Dear colleague,

The grand potential of a Hubbard lattice is the stationary value of a functional of the self-energy, and this functional can be evaluated on any self-energy that a small cluster produces. I derive both statements for you, reduce the result at zero temperature to a sum over poles, obtain dynamical mean-field theory from it, and apply it to an anisotropic triangular lattice.

**Premises and conventions.** I set $\hbar=k_B=1$ and consider equilibrium at temperature $T$ and chemical potential $\mu$ on a finite periodic lattice, with

$$H=\sum_{\alpha\beta}t_{\alpha\beta}\,c^\dagger_\alpha c_\beta+U\sum_i n_{i\uparrow}n_{i\downarrow}.$$

Here $\alpha=(i,\sigma)$ labels site and spin, and the matrix $\mathbf t$ is Hermitian. The Green function $G_{\alpha\beta}(\tau)=-\langle T_\tau c_\alpha(\tau)c^\dagger_\beta(0)\rangle$ is taken at the frequencies $z=i\omega_n$, with $\omega_n=(2n+1)\pi T$. The free propagator, the self-energy and the trace are defined by

$$G_0^{-1}=z+\mu-\mathbf t,\qquad \Sigma=G_0^{-1}-G^{-1},\qquad \operatorname{Tr}A=T\sum_n e^{i\omega_n0^+}\operatorname{tr}A(i\omega_n),$$

where $\operatorname{tr}$ runs over sites and spins. Logarithms are taken on the principal branch.

The Grassmann path integral defines a grand potential for a general frequency-dependent input $G_0^{-1}$:

$$\Omega_U[G_0^{-1}]=-T\ln\int\! D\bar c\,Dc\;\exp\Big(\sum_n\bar c_n\,G_0^{-1}(i\omega_n)\,c_n-S_U\Big),$$

where $S_U$ is the interaction part of the action. Since $G_{\alpha\beta}(i\omega_n)=\langle\bar c_{n\beta}c_{n\alpha}\rangle$, differentiation gives

$$\delta\Omega_U=-\operatorname{Tr}\big(G\,\delta G_0^{-1}\big).\tag{1}$$

I ask you to accept one premise of invertibility. At fixed $U$, the maps $G_0^{-1}\mapsto G$ and $G\mapsto\Sigma$ have nonsingular derivatives, both for the lattice and for the clusters used below. The lattice solution and all trial self-energies are assumed to lie on one branch of the inverse maps.

**The Luttinger–Ward functional.** By this premise, a given $G$ determines the input $G_0^{-1}[G]$ that produces it, and hence $\Sigma_U[G]=G_0^{-1}[G]-G^{-1}$. I define

$$\Phi_U[G]=\Omega_U\big[G_0^{-1}[G]\big]-\operatorname{Tr}\ln(-G)+\operatorname{Tr}\big(\Sigma_U[G]\,G\big).\tag{2}$$

To vary it, insert $\delta G_0^{-1}=\delta\Sigma-G^{-1}\delta G\,G^{-1}$ into Eq. (1). The first term of Eq. (2) then changes by $-\operatorname{Tr}(G\,\delta\Sigma)+\operatorname{Tr}(G^{-1}\delta G)$. The second changes by $-\operatorname{Tr}(G^{-1}\delta G)$, and the third by $\operatorname{Tr}(G\,\delta\Sigma)+\operatorname{Tr}(\Sigma\,\delta G)$. Their sum is

$$\delta\Phi_U=\operatorname{Tr}\big(\Sigma_U[G]\,\delta G\big).$$

Inverting $\Sigma_U[G]$ to $G_U[\Sigma]$ allows the Legendre transformation

$$F_U[\Sigma]=\Phi_U\big[G_U[\Sigma]\big]-\operatorname{Tr}\big(\Sigma\,G_U[\Sigma]\big),\qquad \delta F_U=-\operatorname{Tr}\big(G_U[\Sigma]\,\delta\Sigma\big),\tag{3}$$

where the terms in $\delta G$ have cancelled. The matrix $\mathbf t$ appears nowhere in this construction, because the input $G_0^{-1}$ has been eliminated in favour of $\Sigma$. Two systems with the same interaction and temperature therefore share the same $F_U$, and this is what I mean by its universality.

**The self-energy functional.** I now fix $G_0$ to be that of your lattice and let $\Sigma$ vary freely. Potthoff's functional is

$$\Omega_{\mathbf t}[\Sigma]=\operatorname{Tr}\ln(-\mathcal G)+F_U[\Sigma],\qquad \mathcal G=\big(G_0^{-1}-\Sigma\big)^{-1}.\tag{4}$$

From $\delta\mathcal G=\mathcal G\,\delta\Sigma\,\mathcal G$ and Eq. (3) follows

$$\delta\Omega_{\mathbf t}=\operatorname{Tr}\Big[\big(\mathcal G-G_U[\Sigma]\big)\,\delta\Sigma\Big].\tag{5}$$

This vanishes for every $\delta\Sigma$ if and only if $G_0^{-1}=\Sigma+G_U[\Sigma]^{-1}$. The right-hand side is the input that produces $\Sigma$, so the condition says that $\Sigma$ is the self-energy of your lattice. At that point Eqs. (2) and (3) give $F_U=\Omega-\operatorname{Tr}\ln(-G)$, and Eq. (4) equals the lattice grand potential $\Omega$.

**Eliminating the unknown functional.** Take a reference system with the same sites, $U$, $T$ and $\mu$, but with another one-particle matrix $\mathbf t'$. Let its grand potential, Green function and self-energy be $\Omega'$, $G'$ and $\Sigma(\mathbf t')$. Equation (4), written for the reference system at its own solution, reads

$$\Omega'=\operatorname{Tr}\ln(-G')+F_U[\Sigma(\mathbf t')].$$

By universality, this $F_U$ is the one in the lattice functional. Substituting it there gives the central result:

$$\boxed{\;\Omega_{\mathbf t}[\Sigma(\mathbf t')]=\Omega'+\operatorname{Tr}\ln\Big[-\big(G_0^{-1}-\Sigma(\mathbf t')\big)^{-1}\Big]-\operatorname{Tr}\ln(-G')\;}\tag{6}$$

Now choose $\mathbf t'$ to cut the lattice into $N_c$ identical, disconnected clusters of $L$ sites, so that $\Omega'=N_c\Omega'_c$. From here on $\mathbf t'$, $G'$ and $\Sigma$ denote the $2L\times2L$ blocks of one cluster. Fourier transformation over the cluster positions turns $\mathbf t$ into blocks $\mathbf t_K$, with $N_c$ wave vectors $K$ in the reduced Brillouin zone. Since $G'^{-1}=z+\mu-\mathbf t'-\Sigma$,

$$\mathcal G_K=\big(G'^{-1}-W_K\big)^{-1},\qquad W_K=\mathbf t_K-\mathbf t'.$$

The variational cluster approximation consists in requiring stationarity within the family $\Sigma(\mathbf t')$. In this family $G_U[\Sigma]=G'$, and $\delta\Sigma$ does not depend on $K$. For each varied parameter $\lambda$ of the reference system, Eq. (5) therefore gives

$$\frac1{N_c}\frac{\partial\Omega_{\mathbf t}}{\partial\lambda}=T\sum_n e^{i\omega_n0^+}\operatorname{tr}\Big[\big(\bar{\mathcal G}-G'\big)\frac{\partial\Sigma}{\partial\lambda}\Big]=0,\qquad \bar{\mathcal G}=\frac1{N_c}\sum_K\mathcal G_K.\tag{7}$$

**Doing the frequency sums.** Let $|r\rangle$ be the eigenstates of the cluster Hamiltonian minus $\mu$ times the particle number, with eigenvalues $E_r$ and Boltzmann probabilities $p_r$. Label by $m=(r,s)$ the pairs in which $|s\rangle$ has one more electron than $|r\rangle$. The Lehmann representation is

$$G'=Q\,(z-\Lambda)^{-1}Q^\dagger,\qquad Q_{\alpha m}=\sqrt{p_r+p_s}\,\langle r|c_\alpha|s\rangle,$$

where $\Lambda$ is diagonal and holds the cluster poles $\omega'_m=E_s-E_r$. Summing the series $\mathcal G_K=G'+G'W_KG'+\dots$ at large $|z|$ and continuing analytically gives

$$\mathcal G_K=Q\,(z-M_K)^{-1}Q^\dagger,\qquad M_K=\Lambda+Q^\dagger W_KQ.$$

The lattice poles $\omega_m(K)$ are thus the eigenvalues of a Hermitian matrix, and I count those of zero weight as well. Sylvester's identity $\det(1-AB)=\det(1-BA)$ yields

$$\frac{\det G'}{\det\mathcal G_K}=\det\big(1-W_KG'\big)=\frac{\det(z-M_K)}{\det(z-\Lambda)}=\prod_m\frac{\omega_m(K)-z}{\omega'_m-z}.$$

Taking logarithms, I obtain

$$\operatorname{tr}\ln(-\mathcal G_K)-\operatorname{tr}\ln(-G')=-\sum_m\Big[\ln\big(\omega_m(K)-z\big)-\ln\big(\omega'_m-z\big)\Big].$$

No multiple of $2\pi i$ is missing, because both sides are analytic off the real axis and vanish as $z\to\pm i\infty$.

The Fermi function $f(z)=1/(e^{z/T}+1)$ has poles of residue $-T$ at $i\omega_n$, so each frequency sum is a contour integral. The factor $e^{z0^+}$ lets me deform the contour onto the cut of $\ln(\epsilon-z)$, which lies at real $z>\epsilon$. The logarithm jumps by $-2\pi i$ on crossing the cut upwards, and therefore

$$T\sum_n e^{i\omega_n0^+}\ln(\epsilon-i\omega_n)=\int_\epsilon^\infty f(x)\,dx=T\ln\big(1+e^{-\epsilon/T}\big).$$

Equation (6) becomes

$$\frac{\Omega_{\mathbf t}}{N_c}=\Omega'_c+T\sum_m\ln\big(1+e^{-\omega'_m/T}\big)-\frac T{N_c}\sum_{K,m}\ln\big(1+e^{-\omega_m(K)/T}\big).$$

As $T\to0$ at fixed $\mathbf t'$, the quantity $-T\ln(1+e^{-\epsilon/T})$ tends to $\epsilon$ for negative $\epsilon$ and to zero otherwise. Hence

$$\boxed{\;\frac{\Omega_{\mathbf t}}{N_c}=\Omega'_c-\sum_{\omega'_m<0}\omega'_m+\frac1{N_c}\sum_K\sum_{\omega_m(K)<0}\omega_m(K)\;}\tag{8}$$

Here $\Omega'_c$ is the lowest $E_r$, all poles are measured from $\mu$, and the sums include spin. A transition whose column of $Q$ vanishes at $T=0$ gives the same eigenvalue in $\Lambda$ and $M_K$, so you may drop it from both sums.

**A continuous bath.** Return to $T>0$ and couple each cluster to noninteracting bath levels. Integrating out these levels is a Gaussian integral, which changes the reference input to

$$G_0'^{-1}=z+\mu-\mathbf t'-\Delta(z),\qquad \Delta(z)=\int\frac{\rho(x)\,dx}{z-x},$$

where $\rho(x)$ is the positive semidefinite matrix of hybridization weights at energy $x$. Since $\Omega_U$ accepts frequency-dependent inputs, Eqs. (6) and (7) still hold. In them $G'$ now means the block on the interacting sites, and $\Omega'$ the grand potential of clusters plus baths minus that of the uncoupled baths.

By a continuous bath I mean that $\rho$ is positive definite on an interval, where its Hermitian variation $\delta\rho(x)$ is arbitrary. The chain rule turns Eq. (7) into

$$\frac{\delta\Omega_{\mathbf t}}{N_c}=T\sum_n\operatorname{tr}\big[Y(i\omega_n)\,\delta\Delta(i\omega_n)\big],$$

where $Y$ is the transpose of the derivative $\delta\Sigma/\delta\Delta$ applied to $\bar{\mathcal G}-G'$. Stationarity then requires

$$\sum_n\frac{Y(i\omega_n)}{i\omega_n-x}=0$$

throughout the interval. I assume that this sum converges locally uniformly for complex $x$ away from the points $i\omega_n$. It is then meromorphic and vanishes identically by the identity theorem, so each residue $-Y(i\omega_n)$ is zero. Because $\delta G_0'^{-1}=-\delta\Delta$, the invertibility premise makes $\delta\Sigma/\delta\Delta$ nonsingular, and $Y=0$ implies

$$G'(i\omega_n)=\frac1{N_c}\sum_K\big[i\omega_n+\mu-\mathbf t_K-\Sigma(i\omega_n)\big]^{-1}\quad\text{for all }n.\tag{9}$$

This is the self-consistency condition of dynamical mean-field theory (DMFT) for $L=1$, and of cellular DMFT for $L>1$. Conversely, any solution of Eq. (9) satisfies Eq. (7) for every bath parameter.

**Illustration on the anisotropic triangular lattice.** As a model for your $\kappa$-(BEDT-TTF)$_2X$ salts, I take one orbital per site of a periodic $12\times12$ lattice. The hopping matrix elements are $-t_1$ along both axes and $-t_2$ along one diagonal, so that

$$\varepsilon_k=-2t_1(\cos k_x+\cos k_y)-2t_2\cos(k_x+k_y).$$

The assumed parameters are $t_1=$ 50 meV, $t_2=$ 40 meV and $U=$ 400 meV, and the results belong to this model. I work at $T\to0$ and write $\langle\dots\rangle$ for the average over $k$, with $\langle\varepsilon_k\rangle=0$.

The reference cluster is one site without a bath, and its spin-independent level $\varepsilon'$ is the variational parameter. For $\varepsilon'<\mu<\varepsilon'+U$ the two singly occupied states each have probability $1/2$, and $\Omega'_c=\varepsilon'-\mu$. For each spin,

$$\Lambda=\operatorname{diag}(\varepsilon'-\mu,\;\varepsilon'-\mu+U),\qquad Q=\tfrac1{\sqrt2}(1,\,1),\qquad W_k=\varepsilon_k-\varepsilon'.$$

With $a=\varepsilon'-\mu+U/2$, the trial self-energy is $\Sigma=U/2+U^2/[4(z-a)]$. The $2\times2$ matrix $M_k$ has the eigenvalues

$$\omega_\pm(k)=a+\tfrac12\big(W_k\pm R_k\big),\qquad R_k=\sqrt{W_k^2+U^2}.$$

Provided that $\omega_-<0<\omega_+$ for all $k$, Eq. (8) gives the grand potential per site

$$\frac{\Omega_{\mathbf t}}{N_c}=(\varepsilon'-\mu)-2(\varepsilon'-\mu)+2\langle\omega_-\rangle=U-\mu-\langle R_k\rangle.\tag{10}$$

It is stationary when

$$\Big\langle\frac{\varepsilon_k-\varepsilon'}{R_k}\Big\rangle=0.\tag{11}$$

The second derivative with respect to $\varepsilon'$ is $-\langle U^2/R_k^3\rangle<0$. The stationary point is therefore a maximum, and you would miss it by minimizing.

Expanding Eq. (11) in $1/U$ gives $\varepsilon'=-\langle\varepsilon_k^3\rangle/(2U^2)+O(U^{-4})$. In $\langle\varepsilon_k^3\rangle$ the product of the three different cosines survives, with six orderings and average $1/4$, so $\langle\varepsilon_k^3\rangle=-12t_1^2t_2$. The leading shift $6t_1^2t_2/U^2$ thus comes from hopping around the triangles.

The filling can be computed in two ways. Equation (10) gives $-\partial(\Omega_{\mathbf t}/N_c)/\partial\mu=1$. The residue of $\mathcal G_k=(z-a)/[(z-\omega_+)(z-\omega_-)]$ at $\omega_-$ is $\tfrac12(1-W_k/R_k)$, so the occupied spectral weight per site is

$$n=1-\langle W_k/R_k\rangle.$$

Equation (11) is precisely the condition that the two fillings agree.

For $\mu=U/2$, the root of Eq. (11) is $\varepsilon'=$ 3.18 meV, while the leading term of the expansion gives 3.75 meV. This root satisfies $|\varepsilon'|<U/2$, so the reference site is singly occupied. The product $\omega_+\omega_-=\varepsilon_k\varepsilon'-U^2/4$ is negative for all $|\varepsilon_k|\le4t_1+2t_2$, so the poles have the required signs. The three terms of Eq. (8) are:

| Contribution per site | Value (meV) |
|---|---|
| Cluster grand potential, $\varepsilon'-\mu$ | -196.82 |
| Minus the negative cluster poles, $-2(\varepsilon'-\mu)$ | 393.63 |
| Averaged negative lattice poles, $2\langle\omega_-\rangle$ | -412.57 |
| Sum, $\Omega_{\mathbf t}/N_c$ | -215.75 |

Adding $\mu$ for the one electron per site gives an energy of −15.8 meV per site. I define the double occupancy by the Hellmann–Feynman derivative of Eq. (10) with respect to $U$ at fixed $\mu$. The change of $\varepsilon'$ drops out by stationarity, which leaves $1-U\langle1/R_k\rangle=$ 0.0360. With the unvaried level $\varepsilon'=0$ you would find an occupied spectral weight of 0.9928 electrons per site, whereas the stationary level gives one electron per site, equal to the thermodynamic filling.

A single maximum, at $\varepsilon'=$ 3.18 meV, marks the stationary point of the grand potential per site, Eq. (10), which I plot against the reference level for $t_1=$ 50 meV, $t_2=$ 40 meV, $U=$ 400 meV and $\mu=U/2$. The slope of the curve is $1-n$, so the occupied spectral weight falls short of one electron per site to the left of the maximum and exceeds it to the right. The leading term of the expansion in $1/U$, 3.75 meV, lies slightly beyond the maximum.

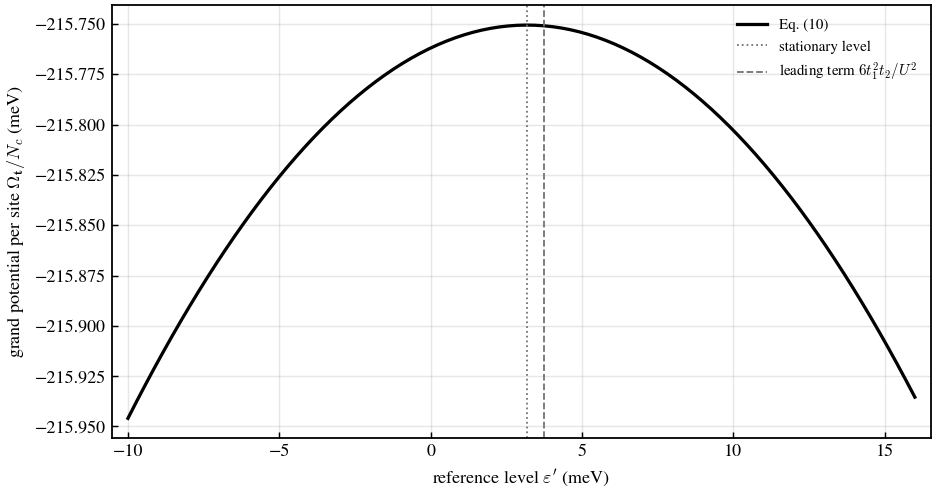

